Norm-preserving interpolation and the matrix-logarithm coupling

Conventions

The nuclei follow a prescribed classical path. Along it, φ₁(t), …, φ_N(t) are real orthonormal eigenstates of the electronic Hamiltonian H, with energies E_j(t). They are taken to be smooth in t, signs included, unless a sign change is stated. For a step from t₀ to t₁ = t₀ + Δt, the time-derivative coupling and the overlap matrix are

T_jk(t) = ⟨φ_j(t)|dφ_k(t)/dt⟩,  S_jk = ⟨φ_j(t₀)|φ_k(t₁)⟩.

The midpoint of the step is t_m, and the step average of the coupling is T_av = (1/Δt) ∫ T dt, taken from t₀ to t₁. The set of states is called closed if it spans the same space at all times.

Matrices are written by rows, ᵀ is the transpose, I is the unit matrix and [A, B] = AB − BA. Angles are in radians. Plane rotations are

J = [[0, −1], [1, 0]],  R(δ) = exp(δJ) = [[cos δ, −sin δ], [sin δ, cos δ]].

Problem 1. The coupling generates the overlap

Show that T is antisymmetric and find the equation for the electronic amplitudes. For a closed set, show that S is a rotation.

Solution. The products ⟨φ_j(t)|φ_k(t)⟩ are constant. Differentiating them gives T + Tᵀ = 0.

Insert ψ = Σ c_k φ_k in iħ dψ/dt = Hψ and project on φ_j. With E = diag(E₁, …, E_N),

dc/dt = −(iE/ħ + T) c.  (1)

The matrix in brackets is anti-Hermitian, so Σ|c_k|² is conserved. This remains true if T is replaced by any real antisymmetric approximation.

In a closed set dφ_k/dt = Σ_l φ_l T_lk. Let the end of the step be a variable t and project on φ_j(t₀):

dS/dt = S T,  S(t₀) = I.  (2)

Then d(SSᵀ)/dt = S(T + Tᵀ)Sᵀ = 0, so S stays orthogonal. Its determinant is ±1, is continuous and starts at +1. Hence det S = +1.

Problem 2. Löwdin orthogonalisation

If the set is not closed, S need not be orthogonal. For nonsingular S, find the orthogonal matrix U nearest to S in the Frobenius norm, ‖X‖² = tr(XᵀX). How does U change when a state at t₁ is given the opposite sign?

Solution. Use the singular value decomposition S = AΛBᵀ, with A and B orthogonal and Λ diagonal with entries λ_j > 0. For any orthogonal Q,

‖S − Q‖² = tr(SᵀS) + N − 2 tr(QᵀS),
tr(QᵀS) = Σ_j λ_j (AᵀQB)_jj.

No entry of the orthogonal matrix AᵀQB exceeds 1. The trace is therefore greatest for AᵀQB = I, which gives the Löwdin matrix

U = ABᵀ = S (SᵀS)^(−1/2).  (3)

For a closed set U = S. In general det U = ±1 has the sign of det S.

Reversing the sign of φ_k(t₁) multiplies S from the right by a diagonal matrix Z with −1 in place k and +1 elsewhere. Since SZ = AΛ(ZB)ᵀ, U becomes UZ. Column k changes sign and so does the determinant. One sign reversal thus turns det U = −1 into det U = +1.

Problem 3. The logarithm

The principal logarithm of a matrix is the logarithm whose eigenvalues have imaginary parts strictly between −π and π.
(a) When is L = log U real and antisymmetric?
(b) Show that L/Δt recovers a constant coupling.
(c) Find the order of its error for a varying coupling, whether or not the set is closed.

Solution. (a) For real L, det exp(L) = exp(tr L) > 0. So det U = +1 is necessary.

By the real normal form of a rotation, there is then an orthogonal O with

U = O diag(R(δ₁), …, R(δ_p), 1, …, 1) Oᵀ,  −π < δ_a ≤ π.

The block R(δ_a) has eigenvalues exp(±iδ_a). If −1 is not an eigenvalue of U, all |δ_a| < π and

L = O diag(δ₁J, …, δ_pJ, 0, …, 0) Oᵀ.  (4)

This matrix is real and antisymmetric. The condition on the eigenvalues is needed: R(π) = −I has determinant +1 and the two logarithms πJ and −πJ, neither of them principal.

For det U = +1 and no eigenvalue −1, define the matrix-logarithm coupling

T_log = (log U)/Δt.  (5)

It belongs to an interpolation. With s = (t − t₀)/Δt, the states Σ_j φ_j(t₀) [exp(sL)]_jk are orthonormal for every s, because exp(sL) is orthogonal. Their coupling is exp(−sL) d exp(sL)/dt = L/Δt, constant over the step. For a closed set they end on the states φ_k(t₁).

(b) For a closed set and constant T, equation (2) gives U = exp(TΔt). Write the nonzero eigenvalues of T as ±iω_a. If all |ω_a|Δt < π, then TΔt is the principal logarithm and T_log = T. An angle ω_aΔt of magnitude above π is returned shifted by a multiple of 2π, and T is not recovered.

(c) Hold t_m fixed and expand:

S = I + T(t_m)Δt + O(Δt²).

Antisymmetry gives SᵀS = I + O(Δt²). By (3), U has the same first-order term as S, so L = T(t_m)Δt + O(Δt²).

Replacing Δt by −Δt exchanges the ends of the step. Then S → Sᵀ, U → Uᵀ = U⁻¹ and L → −L. So L is odd in Δt, its Δt² term vanishes, and

T_log = T(t_m) + O(Δt²).

Problem 4. Two states

A closed pair is written in a fixed orthonormal basis χ₁, χ₂ as

φ₁ = cos θ χ₁ + sin θ χ₂,  φ₂ = −sin θ χ₁ + cos θ χ₂,

with any smooth θ(t).
(a) Compare T_log with T_av and with the finite difference T_fd = (S − Sᵀ)/(2Δt).
(b) Give a rule for the signs at t₁, and a formula for the rotation angle of U in terms of S.

Solution. (a) The states are the columns of R(θ), so

T = R(θ)ᵀ dR(θ)/dt = (dθ/dt) J.

With δ = θ(t₁) − θ(t₀), the overlap is U = S = R(θ(t₀))ᵀ R(θ(t₁)) = R(δ). For |δ| < π its principal logarithm is δJ. The integral of dθ/dt over the step is also δ. Hence

T_log = (δ/Δt) J = T_av,  (6)

however θ varies inside the step. The finite difference is

T_fd = (sin δ/Δt) J.  (7)

It is too small by the factor sin δ/δ, which falls from 1 at δ = 0 to 2/π at |δ| = π/2.

(b) Of the four choices of signs at t₁, two give a negative determinant. The other two give R(δ) and −R(δ), with traces 2 cos δ and −2 cos δ. The rule

det S > 0 and tr S > 0

therefore restores the smooth signs whenever |δ| < π/2.

Now let S be any two-state overlap matrix that obeys the rule, from a closed pair or not. By Problem 2, U is the rotation R(δ) that maximises

tr(R(δ)ᵀS) = (S₁₁ + S₂₂) cos δ + (S₂₁ − S₁₂) sin δ.

The maximum lies at

δ = arctan[(S₂₁ − S₁₂)/(S₁₁ + S₂₂)].

This one formula performs both the orthogonalisation and the logarithm.

Problem 5. Norm-preserving interpolation

Norm-preserving interpolation (NPI) joins I to U entry by entry. With principal values of the inverse functions and 0 ≤ s ≤ 1,

W_kk(s) = cos(s arccos U_kk),
W_jk(s) = sin(s arcsin U_jk) for j ≠ k.

The interpolated states are Σ_j φ_j(t₀) W_jk(s). Their step-averaged coupling is

T_NPI = (1/Δt) ∫₀¹ Wᵀ (dW/ds) ds.

Show that T_NPI = T_log for two states. Does W(s) equal exp(sL) for three?

Solution. Take U = R(δ) with |δ| ≤ π/2, as the sign rule ensures. Then arccos(cos δ) = |δ| and arcsin(±sin δ) = ±δ. The cosine is even, so

W(s) = R(sδ) = exp(sL).

The two interpolations are the same path, and it preserves norms and orthogonality. The integrand is Wᵀ dW/ds = δJ. For a closed pair with |θ(t₁) − θ(t₀)| < π/2, the rule restores the smooth signs, so δ = θ(t₁) − θ(t₀). Then, with (6),

T_NPI = T_log = T_av = (δ/Δt) J.  (8)

For three states take the rotation

U = (1/3) [[2, −1, 2], [2, 2, −1], [−1, 2, 2]].

By the half-angle formulas, the squared entries of the first column of W(1/2) are 5/6, (3 − √5)/6 and (3 − 2√2)/6. Their sum is 0.9893, which is less than 1. Every column of exp(L/2) has unit norm. So the two paths differ in this example, and the one that preserves the norm is exp(sL).

Problem 6. Many states: the commutator error

For a closed set of N states, find the leading term of T_log − T_av. Take Δt small enough for the series used to converge.

Solution. Iterating (2) gives S = I + S₁ + S₂ + …, with

S₁ = ∫ T(t) dt,  S₂ = ∬ T(t′) T(t″) dt′ dt″.

Double integrals run over t₀ < t′ < t″ < t₁. The earlier time stands on the left because T multiplies S from the right. Through second order in T,

log S = S₁ + S₂ − S₁²/2 + ….

Splitting the square of integration into two triangles gives

S₁² = ∬ (T(t′)T(t″) + T(t″)T(t′)) dt′ dt″.

Therefore

L = T_av Δt + (1/2) ∬ [T(t′), T(t″)] dt′ dt″ + ….  (9)

This is the Magnus expansion. By Magnus's theorem, the term with n factors T is an n-fold integral of nested commutators. Its integrand vanishes when all times coincide, so the term is O(Δt^(n+1)).

Expand about t_m, with Ṫ = dT/dt:

[T(t′), T(t″)] = (t″ − t′) [T, Ṫ] + O(Δt²),
∬ (t″ − t′) dt′ dt″ = Δt³/6.

The second term of (9) thus starts with Δt³ [T, Ṫ]/12. The difference L − T_av Δt is odd in Δt by Problem 3(c), so it has no Δt⁴ term. Dividing by Δt,

T_log − T_av = (Δt²/12) [T, Ṫ] + O(Δt⁴),  (10)

with T and Ṫ taken at t_m.

If the couplings at all times in the step commute, every correction in (9) vanishes. For two states each T is a multiple of J, which gives (6) again.

The error relative to the midpoint value has one more term. Averaging the Taylor series of T gives T_av = T(t_m) + (Δt²/24) d²T/dt² + O(Δt⁴). This term is present even for two states.

Problem 7. A three-state check

Let J_x, J_y, J_z be the 3 × 3 rotation generators, (J_a)_bc = −ε_abc, with ε the Levi-Civita symbol. They obey [J_x, J_y] = J_z and its cyclic permutations. Three states are the columns of

C(t) = exp(ωtJ_x) exp(ωtJ_z).

For a step centred on t = 0, with y = ωΔt between 0 and π, compute T_log − T_av and compare it with (10).

Solution. The coupling is

T = Cᵀ dC/dt = ω (cos ωt J_x − sin ωt J_y + J_z).

Its average is T_av = ω [(2/y) sin(y/2) J_x + J_z]. At t = 0, T = ω(J_x + J_z) and Ṫ = −ω²J_y, so [T, Ṫ] = ω³(J_x − J_z). Equation (10) predicts

(T_log − T_av)/ω = (y²/12)(J_x − J_z) + O(y⁴).

The overlap is

U = C(−Δt/2)ᵀ C(Δt/2) = exp(yJ_z/2) exp(yJ_x) exp(yJ_z/2).

For N = 3 the normal form has one rotation block, of angle δ. So tr U = 1 + 2 cos δ, and (4) becomes

L = δ (U − Uᵀ)/(2 sin δ).

Put q = cos(y/2). Multiplying out the three factors gives

tr U = 4q⁴ − 1,  U − Uᵀ = 4q² sin(y/2) (J_x + qJ_z).

Hence cos(δ/2) = q² and L = δ (J_x + qJ_z)/√(1 + q²). It follows that (T_log − T_av)/ω = d_x J_x + d_z J_z, with

d_x = δ/(y√(1 + q²)) − (2/y) sin(y/2),
d_z = qδ/(y√(1 + q²)) − 1.

y = 0.8:  d_x = 0.05240,  d_z = −0.05504,  y²/12 = 0.05333
y = 0.4:  d_x = 0.01328,  d_z = −0.01344,  y²/12 = 0.01333
y = 0.2:  d_x = 0.003330,  d_z = −0.003340,  y²/12 = 0.003333

As y decreases, d_x approaches y²/12 and d_z approaches −y²/12, as predicted.

Problem 8. A Landau-Zener model of NaCl

Model the NaCl molecule by two fixed orthonormal states, the neutral χ₁ (Na + Cl) and the ionic χ₂ (Na⁺ + Cl⁻). At internuclear distance r the ionic energy lies above the neutral energy by

g(r) = D − e²/(4πε₀r),

and the off-diagonal element of H is a constant −V. The values D = 1.5 eV and V = 5 meV are assumed, so all numbers below are the model's. The nuclei approach at the constant speed v = 5000 m/s and pass the crossing at t = 0. Replace g by its tangent at the crossing. Find θ(t) and the coupling.

Solution. The crossing distance, where g = 0, and the slope there are

r_c = e²/(4πε₀D) = 9.60 Å,
F = e²/(4πε₀r_c²) = 0.156 eV/Å.

With r = r_c − vt the tangent gives g = −Fvt. Put the zero of energy midway between the two levels and define

τ = (2/v)(V/F) = 1.28 fs,  ξ = t/τ.

Then

H = V [[ξ, −1], [−1, −ξ]],  E₂ = −E₁ = V√(1 + ξ²).

The columns of R(θ) diagonalise H, with φ₁ the lower state, when cos 2θ = −ξ/√(1 + ξ²) and sin 2θ = 1/√(1 + ξ²). So

θ = π/4 + (1/2) arctan ξ,
T₂₁ = dθ/dt = τ/[2(τ² + t²)].  (11)

The coupling is a Lorentzian of half-width τ, height 1/(2τ) = 0.391 fs⁻¹ and area π/2. The lower state turns from neutral (θ = 0) to ionic (θ = π/2).

Every finite step has 0 < δ < π/2. The sign rule of Problem 4 and the equalities (8) therefore hold in this model for any step length.

Problem 9. The crossing on a time grid

Centre step n on t = nΔt and put η = Δt/τ. Let α_n be T₂₁Δt for that step, computed from the logarithm, from the finite difference, or from the midpoint value of (11). Compare the three couplings in the central step, and the total angles Θ = Σ α_n.

Solution. From (6), (7) and (11):

logarithm or NPI:  α_n = δ_n = (1/2)[arctan((n + 1/2)η) − arctan((n − 1/2)η)]
finite difference:  α_n = sin δ_n
midpoint value:  α_n = η/[2(1 + n²η²)]

In the central step δ₀ = arctan(η/2). The three values of T₂₁ are arctan(η/2)/Δt, 1/√(4τ² + Δt²) and 1/(2τ). In fs⁻¹:

Δt = 1 fs:  logarithm 0.372,  finite difference 0.364,  midpoint 0.391
Δt = 4 fs:  logarithm 0.250,  finite difference 0.211,  midpoint 0.391
Δt = 16 fs:  logarithm 0.0883,  finite difference 0.0617,  midpoint 0.391

The logarithm is the step average in each line. The finite difference lies below it and the midpoint value above it.

For the logarithm the sum telescopes. Over the steps n = −M, …, M,

Θ_log = arctan((M + 1/2)η),

which tends to π/2 as M → ∞ for every Δt. A shifted grid telescopes to the same limit.

For the finite difference, sin δ_n < δ_n gives Θ_fd < π/2. As η → ∞ the central step takes the whole angle π/2, and Θ_fd → 1.

For the midpoint values use the series Σ 1/(n² + a²) = (π/a) coth πa, over all integers n, with a = 1/η:

Θ_mid = (π/2) coth(π/η).

If the grid is shifted by half a step, n becomes n + 1/2 and coth becomes tanh. At Δt = 4 fs the two grids give 2.06 and 1.20, against π/2 = 1.57. The total angle from midpoint values thus depends on where the crossing falls within a step.

Summing α_n over an unbounded grid gives the total angles plotted here against Δt, with τ = 1.28 fs held fixed. The logarithm gives π/2 for every step length, while the finite difference falls further below it as the step grows. The midpoint sums stay close to π/2 up to about Δt = τ and then separate, rising on the grid centred on the crossing and falling on the grid shifted by half a step.

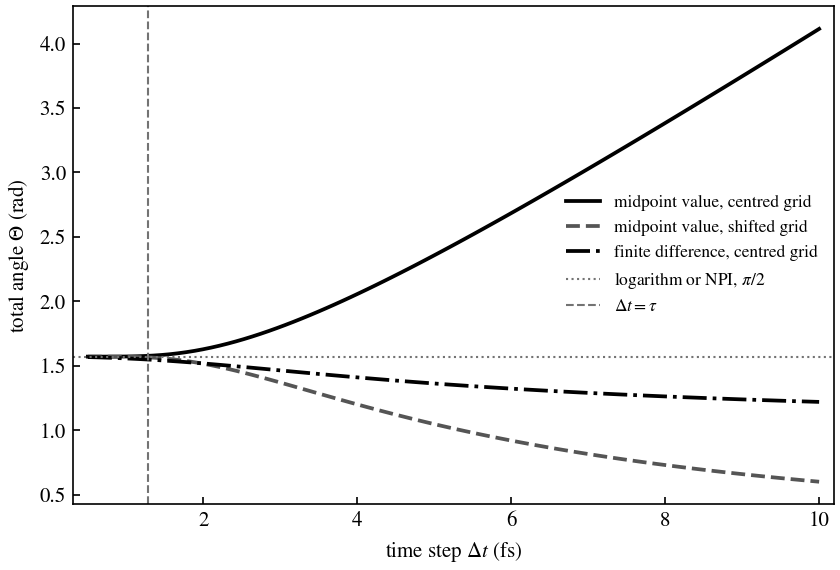

Problem 10. Probability of forming the ion pair

Start the model in the lower state and propagate (1) through the steps n = −5, …, 5 with Δt = 4 fs. In each step hold E at its midpoint value and T at α_nJ/Δt. Find the final population P of the lower state for the three couplings, and compare it with the Landau-Zener formula.

Solution. For a linear crossing with constant V, passed from t = −∞ to +∞, the Landau-Zener formula gives the probability of staying in the lower state, and so of ending as the ion pair:

P_LZ = 1 − exp(−2πΓ),  Γ = V²/(ħFv).

Here Γ = 0.00486 and P_LZ = 0.0301.

Write σ_z = diag(1, −1). Since Vτ/ħ = 2Γ, the phase E₂Δt/ħ of step n is

β_n = 2Γη √(1 + n²η²).

By (1), the step multiplies c by K_n = exp(X_n), where X_n = iβ_nσ_z − α_nJ. The matrices σ_z and J anticommute, so X_n² = −ρ_n² I with ρ_n = √(α_n² + β_n²). Summing the exponential series,

K_n = cos ρ_n I + (sin ρ_n/ρ_n) X_n,
P = |(K₅ K₄ ⋯ K₋₄ K₋₅)₁₁|².

First let Γ → 0 at fixed η. All β_n vanish, the product is R(−Θ), and P = cos²Θ. On an unbounded grid the logarithm gives Θ = π/2 and P = 0, in agreement with P_LZ at Γ = 0. A total angle with cos Θ ≠ 0 leaves a spurious ion-pair population in this limit.

Now keep the model's Γ. The grid has η = 3.13 and covers |t| ≤ 22 fs.

logarithm or NPI:  Θ = 1.51,  P = 0.0357,  P/P_LZ = 1.19
finite difference:  Θ = 1.35,  P = 0.0978,  P/P_LZ = 3.25
midpoint value:  Θ = 2.00,  P = 0.144,  P/P_LZ = 4.78

The finite difference and the midpoint value each give more than twice P_LZ. The logarithm comes closest. By (8) it carries no error in the integral of the coupling over any step. Its remaining difference from P_LZ comes from the finite time interval and from holding E and T constant within each step.